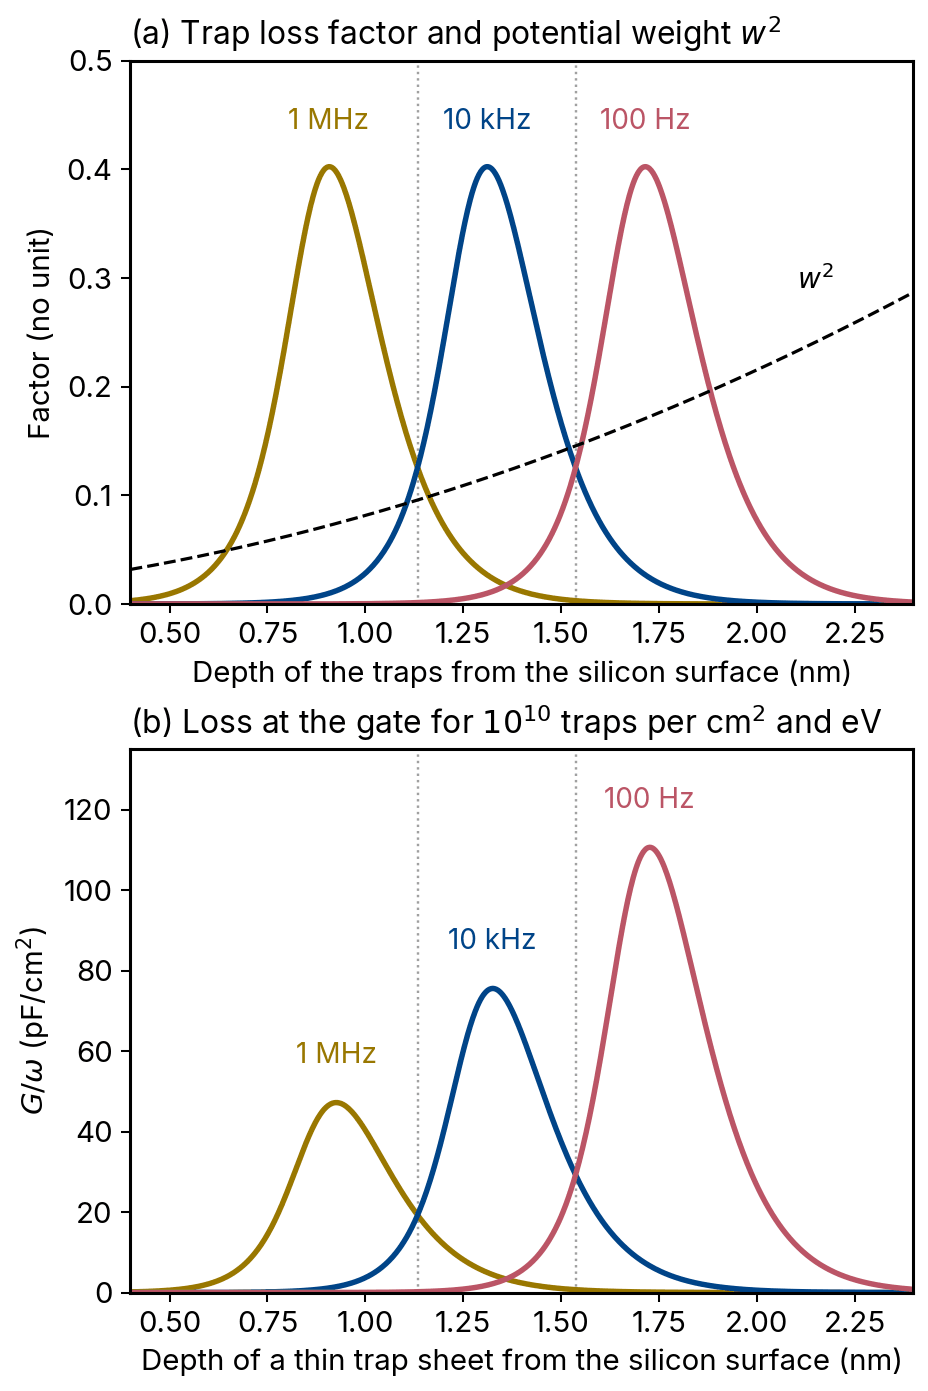

A thin sheet of border traps lies at an unknown depth $x$ in the oxide of an n-type Si/SiO₂ capacitor, biased in accumulation. Which of three test frequencies shows it best? The curves follow from a weak-trapping model in which electrons tunnel from the silicon without thermal activation, so that the capture time grows as $\tau=\tau_0e^{2\kappa x}$, where $\kappa$ is the decay constant of the electron wave and $\tau_0$ the capture time at the interface. For a sheet of density $D$ per area and energy, the conductance $G$ per area at angular frequency $\omega$ obeys

$$\frac{G}{\omega}=qD\,L(\omega\tau)\,w^2(x),\qquad L(y)=\frac{\ln(1+y^2)}{2y}.$$

Here $q$ is the elementary charge and $w$ the fraction of the gate signal present at the sheet. It enters squared because it sets both the drive on the traps and the charge they induce at the gate.

Since the total capacitance hardly changes with frequency, $G/\omega$ measures the loss angle. For an instrument limited by its phase resolution, the best frequency is therefore the one whose curve is highest in panel (b). The dotted lines divide the depth axis into three territories: 1 MHz serves the shallowest sheets, 10 kHz the middle ones and 100 Hz the deepest.

Follow either dotted line up into panel (a). It meets the same pair of curves at their crossing there, although the peaks in (a) are equally high and those in (b) are not. At a given depth, $w^2$ multiplies all three signals alike and cannot change their order. **Kinetics chooses the frequency; electrostatics sets the size of the signal.** The dashed curve accounts for that size: between the depths of the olive and the red maximum in (b) it rises from 0.074 to 0.172, a factor of 2.3, which is also the ratio of those two peak heights.

The same cancellation provides a depth gauge. The ratio of $G/\omega$ at two frequencies contains neither $D$ nor $w$, and it varies monotonically with depth. Equal signals at 10 kHz and 1 MHz place the sheet on the left dotted line, whatever its density. Only the next step, from signal to density, needs $w^2$.

The territories are poorly served at their borders. In panel (a) the curves cross at about 0.12, less than a third of the peak value. A frequency between the two repairs this. Neighbouring peaks lie 0.40 nm apart for a factor of 100 in frequency, hence 0.20 nm per decade. A 100 kHz curve would peak 0.20 nm to the left of the blue one, almost on the left dotted line, and would roughly triple the signal there.

The ranking changes when series resistance, rather than phase resolution, is the limit. A resistance $R_s$ (for unit area) adds about $\omega C^2R_s$ to $G/\omega$, where $C$ is the total capacitance per area. At a fixed depth, the ratio of trap signal to this background varies as

$$\frac{L(\omega\tau)}{\omega}\propto\frac{\ln(1+\omega^2\tau^2)}{\omega^2\tau^2},$$

which rises as $\omega$ is lowered, but levels off once $\omega\tau$ is well below 1. By this measure 100 Hz wins at every depth, though by very different margins. With $C=0.617$ µF/cm² and an assumed $R_s=10^{-3}$ Ω cm², the background is 2.4 nF/cm² at 1 MHz and 0.24 pF/cm² at 100 Hz. At 100 Hz, a sheet at the red maximum in (b) stands some 460 times above it. A sheet at the olive maximum lies about 50 times below the background at 1 MHz and still 17 times below it at 100 Hz. Its background must be subtracted at any of the three frequencies. Going down to 100 Hz makes that subtraction only three times less delicate, and costs a factor of over 3000 in signal.

The territories are fixed in $\omega\tau$; their positions in nanometres depend on the capture model. If capture had to cross a thermal barrier of 0.2 eV at 300 K, all curves in (a) except the dashed one would move 0.68 nm towards the silicon. The ratio of two signals would still yield $\tau$, but the depth inferred from it, and with it $w^2$ and the density, would change.